# The exchange potential as Slater potential plus response part

The exchange potential of Kohn–Sham theory splits into two pieces. One is the Coulomb potential of the exchange hole that surrounds each electron. The other accounts for the change of the pair function when the density changes. We derive the split first from the pair function in real space, and then from perturbation theory on the orbitals. Each route is carried through to the uniform electron gas.

## Definitions and statement of the result

**Units.** The electrons have mass $m^*$ and move in a medium of relative permittivity $\epsilon_r$. Lengths and energies are measured in

$$a^*=a_0\,\frac{\epsilon_r}{m^*/m_e},\qquad E^*=E_h\,\frac{m^*/m_e}{\epsilon_r^2},$$

where $a_0$ is the Bohr radius and $E_h$ the hartree. The kinetic operator is then $-\tfrac12\nabla^2$ and the repulsion between two electrons is $1/|\mathbf r-\mathbf r'|$. "Potential" means the potential energy of an electron.

**Orbitals.** All $N$ electrons have the same spin. They fill the lowest real, orthonormal solutions of

$$\hat h\varphi_i=\varepsilon_i\varphi_i,\qquad \hat h=-\tfrac12\nabla^2+v(\mathbf r),$$

with a local Kohn–Sham potential $v$. The indices $i,j$ label occupied orbitals and $a$ labels empty states, including any continuum. A gap separates the highest occupied level from the lowest empty one. The density matrix and the density are

$$\gamma(\mathbf r,\mathbf r')=\sum_i\varphi_i(\mathbf r)\varphi_i(\mathbf r'),\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r).$$

**Exchange energy and potential.** The exchange energy is defined as

$$E_x=-\frac12\iint\frac{\gamma(\mathbf r,\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}$$

By the Hohenberg–Kohn theorem for non-interacting electrons with a non-degenerate ground state, $n$ determines $\gamma$, so $E_x$ is a functional of $n$. The exchange potential $v_x$ is its derivative:

$$\delta E_x=\int v_x(\mathbf r)\,\delta n(\mathbf r)\,d^3r. \tag{2}$$

At fixed $N$ the change $\delta n$ integrates to zero, which leaves an additive constant in $v_x$ open. We fix it by requiring (2) to hold also when a small amount of charge is removed from the highest occupied level, equally from all its orbitals if it is degenerate. In that case each term of $\gamma$ is weighted by its occupation number.

**Systems.** A *finite system* has bounded orbitals that decay exponentially, and we consider points where $n>0$. The *uniform gas* consists of filled shells of plane waves in a periodic box of volume $\Omega$, on a neutralising background. The zero-wave-vector term of the Coulomb interaction is omitted, and $\Omega\to\infty$ at fixed $n$. With one electron per wave vector inside the Fermi sphere,

$$n=\frac{k_F^3}{6\pi^2}. \tag{3}$$

**The result.** Define the exchange hole and its Coulomb potential, the Slater potential, by

$$\rho_x(\mathbf r,\mathbf r')=-\frac{\gamma(\mathbf r,\mathbf r')^2}{n(\mathbf r)},\qquad v_S(\mathbf r)=\int\frac{\rho_x(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{4}$$

The hole integrates over $\mathbf r'$ to $-1$, and

$$E_x=\frac12\int n\,v_S\,d^3r,\qquad v_x=v_S+v_{\rm resp}. \tag{5}$$

Each route supplies its own formula for the response part $v_{\rm resp}$. Far from a finite system $v_S\to-1/r$. In the uniform gas

$$v_S=-\frac{3k_F}{2\pi},\qquad v_{\rm resp}=\frac{k_F}{2\pi},\qquad v_x=-\frac{k_F}{\pi}=\frac23\,v_S. \tag{6}$$

## Route 1: the hole in real space

### Normalisation and energy

Orthonormality of the orbitals gives

$$\int\gamma(\mathbf r,\mathbf r')^2\,d^3r'=\sum_{ij}\varphi_i(\mathbf r)\varphi_j(\mathbf r)\,\delta_{ij}=n(\mathbf r).$$

Dividing by $-n(\mathbf r)$ yields the sum rule

$$\int\rho_x(\mathbf r,\mathbf r')\,d^3r'=-1. \tag{7}$$

Wherever the reference electron sits, one electron is missing from its surroundings. Substituting $-\gamma^2=n\rho_x$ in (1) gives $E_x=\tfrac12\int n\,v_S\,d^3r$, the first part of (5). The factor $\tfrac12$ counts each pair once.

### The tail

The Cauchy–Schwarz inequality, applied to the sum that defines $\gamma$, gives $\gamma(\mathbf r,\mathbf r')^2\le n(\mathbf r)\,n(\mathbf r')$. Hence

$$|\rho_x(\mathbf r,\mathbf r')|\le n(\mathbf r').$$

The hole cannot remove more density than is present, so it stays behind in a finite system when the reference electron moves far away. Using (7), we write

$$r\,v_S(\mathbf r)+1=\int\rho_x(\mathbf r,\mathbf r')\,\frac{r-|\mathbf r-\mathbf r'|}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

By the triangle inequality the numerator is at most $r'$ in magnitude, so

$$|r\,v_S(\mathbf r)+1|\le\int\frac{r'\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

The right side is the Coulomb potential of the bounded, exponentially decaying distribution $r'n(\mathbf r')$. It vanishes as $r\to\infty$, and therefore $v_S\to-1/r$.

### The derivative

Introduce the pair function

$$g(\mathbf r,\mathbf r')=1-\frac{\gamma(\mathbf r,\mathbf r')^2}{n(\mathbf r)\,n(\mathbf r')}.$$

It is symmetric in its two arguments and is related to the hole by $\rho_x=n(\mathbf r')\,(g-1)$. Equation (1) becomes

$$E_x=\frac12\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)\,[g(\mathbf r_1,\mathbf r_2)-1]}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2.$$

Three factors depend on the density, so the product rule gives three terms. The two that vary an explicit factor $n$ are equal, because $g$ is symmetric. Together they cancel the $\tfrac12$:

$$\delta E_x=\int v_S\,\delta n\,d^3r+\frac12\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)\,\delta g(\mathbf r_1,\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2. \tag{8}$$

Comparison with (2) gives $v_x=v_S+v_{\rm resp}$, with

$$v_{\rm resp}(\mathbf r)=\frac12\iint\frac{n(\mathbf r_1)\,n(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,\frac{\delta g(\mathbf r_1,\mathbf r_2)}{\delta n(\mathbf r)}\,d^3r_1\,d^3r_2. \tag{9}$$

Thus $v_S$ is the derivative of $E_x$ with the pair function frozen, and $v_{\rm resp}$ is the contribution from the response of the pair function.

### The uniform gas

The density matrix depends on the separation $u=|\mathbf r-\mathbf r'|$. Integrating the plane waves over the Fermi sphere gives

$$\gamma(u)=\frac{1}{2\pi^2u}\int_0^{k_F}k\sin(ku)\,dk=n\,F(x),\qquad F(x)=\frac{3j_1(x)}{x},$$

where $x=k_Fu$. The spherical Bessel functions are $j_0=\sin x/x$ and $j_1=(\sin x-x\cos x)/x^2$. Consequently $g=1-F^2$ and $\rho_x=-nF^2$, and (4) reads

$$v_S=-\frac{4\pi n}{k_F^2}\int_0^\infty xF^2\,dx.$$

The derivatives $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ combine into $(j_0^2+j_1^2)'=-4j_1^2/x$. The sum $j_0^2+j_1^2$ falls from 1 at the origin to 0 at infinity, so

$$\int_0^\infty xF^2\,dx=9\int_0^\infty\frac{j_1^2}{x}\,dx=\frac94. \tag{10}$$

With (3), the Slater potential is $v_S=-9\pi n/k_F^2=-3k_F/(2\pi)$.

For the response part, lower the density uniformly. This empties the outermost shell of the Fermi sphere, which is the change we chose to fix the constant in $v_x$. Translation invariance makes $v_{\rm resp}$ constant, so the last term of (8) equals $\Omega\,v_{\rm resp}\,\delta n$. Dividing by $\Omega\,\delta n$ leaves

$$v_{\rm resp}=\frac{n^2}{2}\int_0^\infty\frac{\partial g}{\partial n}\,4\pi u\,du.$$

The density enters $g$ through $x=k_Fu$ with $k_F\propto n^{1/3}$. At fixed $u$, therefore, $n\,\partial g/\partial n=-(x/3)\,d(F^2)/dx$, and

$$v_{\rm resp}=-\frac{2\pi n}{3k_F^2}\int_0^\infty x^2\,\frac{d(F^2)}{dx}\,dx=\frac{4\pi n}{3k_F^2}\int_0^\infty xF^2\,dx.$$

The second form follows by parts, since $x^2F^2=9j_1^2$ vanishes at both ends. Equations (10) and (3) now give $v_{\rm resp}=3\pi n/k_F^2=k_F/(2\pi)$. Adding $v_S$ gives $v_x=-k_F/\pi$, which completes (6).

The positive sign has a direct reading. If $n$ rose with $g$ frozen, the hole would hold more than one electron. The sum rule is kept because the hole contracts in proportion to $1/k_F$, and this contraction takes back one third of the energy lowering that $v_S$ predicts.

## Route 2: perturbation theory on the orbitals

### The Slater potential as an orbital average

This route starts again from (1) and (2) and makes no use of the pair function. Define the Fock exchange operator by its action on a function $f$:

$$(\hat Kf)(\mathbf r)=-\int\frac{\gamma(\mathbf r,\mathbf r')\,f(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

It is symmetric, and (1) reads $E_x=\tfrac12\sum_i\langle\varphi_i|\hat K|\varphi_i\rangle$. Its local average over the occupied orbitals is

$$\frac1n\sum_i\varphi_i\,\hat K\varphi_i=-\sum_{ij}\frac{\varphi_i(\mathbf r)\varphi_j(\mathbf r)}{n(\mathbf r)}\int\frac{\varphi_i(\mathbf r')\varphi_j(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=v_S(\mathbf r). \tag{11}$$

The last equality holds because the double sum of four orbitals is $\gamma^2$, which reproduces (4). Multiplying (11) by $n/2$ and integrating gives $E_x=\tfrac12\int n\,v_S\,d^3r$.

Equation (11) writes $v_S$ as a weighted sum of the potentials of the orbital products $\varphi_i\varphi_j$. Each product carries total charge $\delta_{ij}$, and the diagonal weights $\varphi_i^2/n$ add up to 1. The source of $v_S$ therefore has total charge $-1$.

In a finite system the multipole expansion of each integral in (11) is $\delta_{ij}/r+O(r^{-2})$. There are finitely many terms, and no weight exceeds 1 in magnitude. Hence $v_S=-1/r+O(r^{-2})$.

### The equation for the exchange potential

Change the Kohn–Sham potential by a small $\delta v$. Mixing among occupied orbitals is a rotation that leaves $\gamma$ unchanged, so we keep the admixture of empty states. First-order perturbation theory gives

$$\delta\varphi_i=-\sum_a\varphi_a\,\frac{\langle\varphi_a|\delta v|\varphi_i\rangle}{\varepsilon_a-\varepsilon_i}.$$

The resulting changes in the density and in (1) are

$$\delta n=2\sum_i\varphi_i\,\delta\varphi_i,\qquad \delta E_x=2\sum_i\langle\delta\varphi_i|\hat K|\varphi_i\rangle.$$

With the abbreviation $\hat D=v_x-\hat K$, the definition (2) becomes $\sum_i\langle\delta\varphi_i|\hat D|\varphi_i\rangle=0$. Introduce the orbital shifts

$$\psi_i=\sum_a\varphi_a\,\frac{\langle\varphi_a|\hat D|\varphi_i\rangle}{\varepsilon_a-\varepsilon_i}. \tag{12}$$

Inserting $\delta\varphi_i$ turns the condition into $\int\delta v\sum_i\varphi_i\psi_i\,d^3r=0$. Since $\delta v$ is arbitrary,

$$\sum_i\varphi_i(\mathbf r)\,\psi_i(\mathbf r)=0. \tag{13}$$

This is the optimised effective potential equation for exchange. It says that replacing the local $v_x$ by the operator $\hat K$ leaves the density unchanged to first order.

### Extracting the response part

Apply $\hat h-\varepsilon_i$ to (12). The energy denominators cancel, and completeness replaces the sum over empty states by the identity minus the sum over occupied ones:

$$(\hat h-\varepsilon_i)\psi_i=\hat D\varphi_i-\sum_jc_{ij}\varphi_j,\qquad c_{ij}=\langle\varphi_j|\hat D|\varphi_i\rangle.$$

Multiply by $\varphi_i$, sum over $i$ and use (11):

$$\sum_i\varphi_i(\hat h-\varepsilon_i)\psi_i=n\,(v_x-v_S)-\sum_{ij}c_{ij}\varphi_i\varphi_j.$$

On the left, the Kohn–Sham equation allows us to replace $(v-\varepsilon_i)\varphi_i$ by $\tfrac12\nabla^2\varphi_i$. The left side becomes

$$\frac12\nabla\cdot\sum_i\left(\psi_i\nabla\varphi_i-\varphi_i\nabla\psi_i\right)=\nabla\cdot\sum_i\psi_i\nabla\varphi_i.$$

The second form uses the gradient of (13), which states that $\sum_i\varphi_i\nabla\psi_i=-\sum_i\psi_i\nabla\varphi_i$. Solving for $v_x$ gives $v_x=v_S+v_{\rm resp}$, with

$$v_{\rm resp}=\frac1n\left[\sum_{ij}c_{ij}\varphi_i\varphi_j+\nabla\cdot\sum_i\psi_i\nabla\varphi_i\right]. \tag{14}$$

Both $c_{ij}$ and $\psi_i$ contain $v_x$, so this is a self-consistent equation. Adding a constant to $v_x$ adds the same constant to every $c_{ii}$ and leaves the shifts unchanged. Equation (14) thus leaves the constant open.

To fix it, remove a small fraction $\eta$ of an electron from the highest occupied orbital $\varphi_H$. Then $\delta n=-\eta\,\varphi_H^2$, and (1) gives $\delta E_x=-\eta\,\langle\varphi_H|\hat K|\varphi_H\rangle$ to first order. Equation (2) requires

$$\langle\varphi_H|v_x|\varphi_H\rangle=\langle\varphi_H|\hat K|\varphi_H\rangle. \tag{15}$$

For a degenerate level, both sides are averaged over its orbitals.

### The uniform gas

By translation invariance $v_x$ is constant, and plane waves are eigenfunctions of $\hat K$. The Fourier transform of the Coulomb interaction is $4\pi/q^2$, so the eigenvalue at wave number $k$ is

$$K(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}=-\frac{1}{\pi k}\int_0^{k_F}q\,\ln\left|\frac{k+q}{k-q}\right|dq.$$

The second form results from the integration over angles. The real orbitals are the cosine and sine combinations of $\pm\mathbf k$, and they have the same eigenvalue.

Put $y=k/k_F$ and $t=q/k_F$. With $L=\ln|(y+t)/(y-t)|$, an antiderivative of $tL$ with respect to $t$ is $yt+\tfrac12(t^2-y^2)L$. For the occupied states this gives

$$K(k)=-\frac{k_F}{\pi}\,S(y),\qquad S(y)=1+\frac{1-y^2}{2y}\ln\frac{1+y}{1-y}. \tag{16}$$

The limits are $S(0)=2$ at the centre of the Fermi sphere and $S(1)=1$ at its surface.

Every plane wave has the same density, so (11) makes $v_S$ the plain average of $K(k)$ over the Fermi sphere. The average of $S$ is

$$3\int_0^1y^2S\,dy=1+\frac32\int_0^1y(1-y^2)\ln\frac{1+y}{1-y}\,dy.$$

Integrate by parts, taking $-(1-y^2)^2/4$ as the antiderivative of $y(1-y^2)$. The boundary terms vanish and the logarithm has derivative $2/(1-y^2)$. The last integral becomes $\tfrac12\int_0^1(1-y^2)\,dy=\tfrac13$. The average of $S$ is therefore $\tfrac32$, and $v_S=-3k_F/(2\pi)$.

The highest occupied level lies on the Fermi surface, so (15) gives

$$v_x=K(k_F)=-\frac{k_F}{\pi}.$$

The operator $\hat D$ is diagonal in these orbitals. All shifts (12) vanish, and $c_{ij}$ is diagonal with entries $K(k_F)-K(k)$. Equation (14) reduces to the average of these entries:

$$v_{\rm resp}=3\int_0^1y^2\,\frac{k_F}{\pi}\,[S(y)-1]\,dy=\frac{k_F}{2\pi}.$$

This is (6) again. Here the response part is positive because the average occupied state has a more negative exchange eigenvalue than a state on the Fermi surface. The Slater potential measures the first of these, and $v_x$ the second.

Averaging the eigenvalue (16) over the Fermi sphere gives $v_S$, and evaluating it at the surface gives $v_x$. The figure shows $K(k)$ for the occupied states in units of $k_F/\pi$, in which it is the same at every density: it rises from $-2$ at the centre to $-1$ at the surface, and its average with the weight $3y^2$ is $-\tfrac32$. The distance between the two horizontal lines is the response part, $v_{\rm resp}=k_F/(2\pi)$.

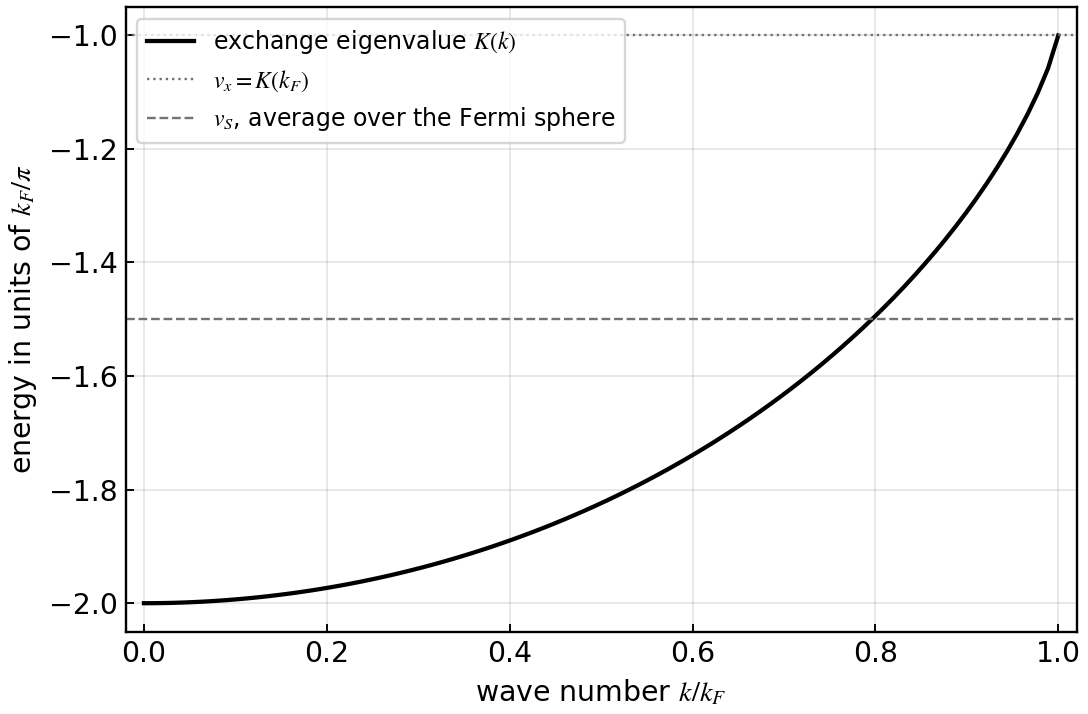

## Two worked cases

### One electron on a donor

For a single electron $\gamma^2=n(\mathbf r)\,n(\mathbf r')$, so the hole is $-n(\mathbf r')$. The Slater potential is minus the Hartree potential of the electron. In route 1, $g=0$ for every density, and (9) gives $v_{\rm resp}=0$. In route 2, $\hat K\varphi=v_S\varphi$, so the choice $v_x=v_S$ gives $\hat D\varphi=0$ and satisfies (13) and (15).

For the ground state of a hydrogenic donor, $n=e^{-2r}/\pi$. Adding the potentials of spherical shells gives

$$v_x=v_S=-\frac1r\int_0^r4s^2e^{-2s}\,ds-\int_r^\infty4s\,e^{-2s}\,ds=-\frac{1-(1+r)\,e^{-2r}}{r},$$

which shows the $-1/r$ tail explicitly.

### A fully polarised gas in a model semiconductor

Take a doped semiconductor with one isotropic parabolic band, with the ionised donors spread into a uniform background and full spin polarisation imposed. The assumed parameters of this model are $m^*/m_e$ = 0.2 and $\epsilon_r$ = 10. They give $a^*$ = 2.65 nm and $E^*$ = 54.4 meV.

The density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$, so (3) gives $k_F=(9\pi/2)^{1/3}/r_s$. At $r_s$ = 5 the Fermi wave number is 0.4836 in units of $1/a^*$. The model's electron density is then 1.03 × 10¹⁷ cm⁻³. The table also lists the values for electrons in vacuum at the same $r_s$, for which $E^*=E_h$.

| Quantity | Formula | In units of $E^*$ | Model semiconductor (meV) | Vacuum (eV) |
|---|---|---|---|---|
| Kinetic energy at the Fermi surface | $k_F^2/2$ | 0.117 | 6.36 | 3.18 |
| Exchange energy per electron | $v_S/2$ | −0.115 | −6.28 | −3.14 |
| Slater potential | $-3k_F/(2\pi)$ | −0.231 | −12.6 | −6.28 |
| Response part | $k_F/(2\pi)$ | 0.0770 | 4.19 | 2.09 |
| Exchange potential | $-k_F/\pi$ | −0.154 | −8.38 | −4.19 |

The kinetic plus exchange energy per volume is $n\,[3k_F^2/10-3k_F/(4\pi)]$. Its derivative with respect to $n$ is the Fermi level at this level of theory, $k_F^2/2-k_F/\pi$, measured from the band edge without exchange. For the model it lies at −2.01 meV. Using $v_S$ in place of $v_x$ would put it at −6.20 meV, overstating the exchange shift by one half.

In an unpolarised gas each spin channel contributes its own term (1) and holds half the density. Equation (6) then applies with $k_F=(3\pi^2n)^{1/3}$. At equal total density, all three potentials of the polarised gas are larger in magnitude by the factor $2^{1/3}$ = 1.26.

## What each route assumes

**Shared premises.** Both routes take a single determinant of the lowest orbitals of a local potential, and the exchange energy (1). Both assume that the derivative (2) exists, and both fix its constant by removing charge from the highest occupied level. The normalisation of the hole rests on orthonormal orbitals with occupation 1. The $-1/r$ tail is a statement about $v_S$ in a finite system. The values (6) rest on translation invariance, the infinite-volume limit and the relation (3) for one spin channel.

**Route 1** assumes that the pair function is a differentiable functional of the density and that the variation can be taken under the integrals. The symmetry of $g$ supplies the full weight of $v_S$ in $v_x$. The tail follows from the sum rule and the bound $|\rho_x|\le n$. No empty states or energy denominators enter. Evaluating (9) requires $\delta g/\delta n$, which for a uniform change of the uniform gas follows from the dependence of $g$ on $k_Fu$. This step takes the infinite-volume limit first and differentiates afterwards.

**Route 2** assumes first-order perturbation theory, a complete set of eigenstates of $\hat h$, and the gap that keeps the denominators in (12) from vanishing. Reaching (14) uses the locality of $v$ and requires twice-differentiable orbitals and shifts. The tail follows from the multipole expansion of finitely many orbital products. In the uniform gas the shifts vanish in every finite box with filled shells, so the closing of the gap as $\Omega\to\infty$ produces no singular term. The constant is fixed by (15) in the box, and the infinite-volume limit is taken afterwards.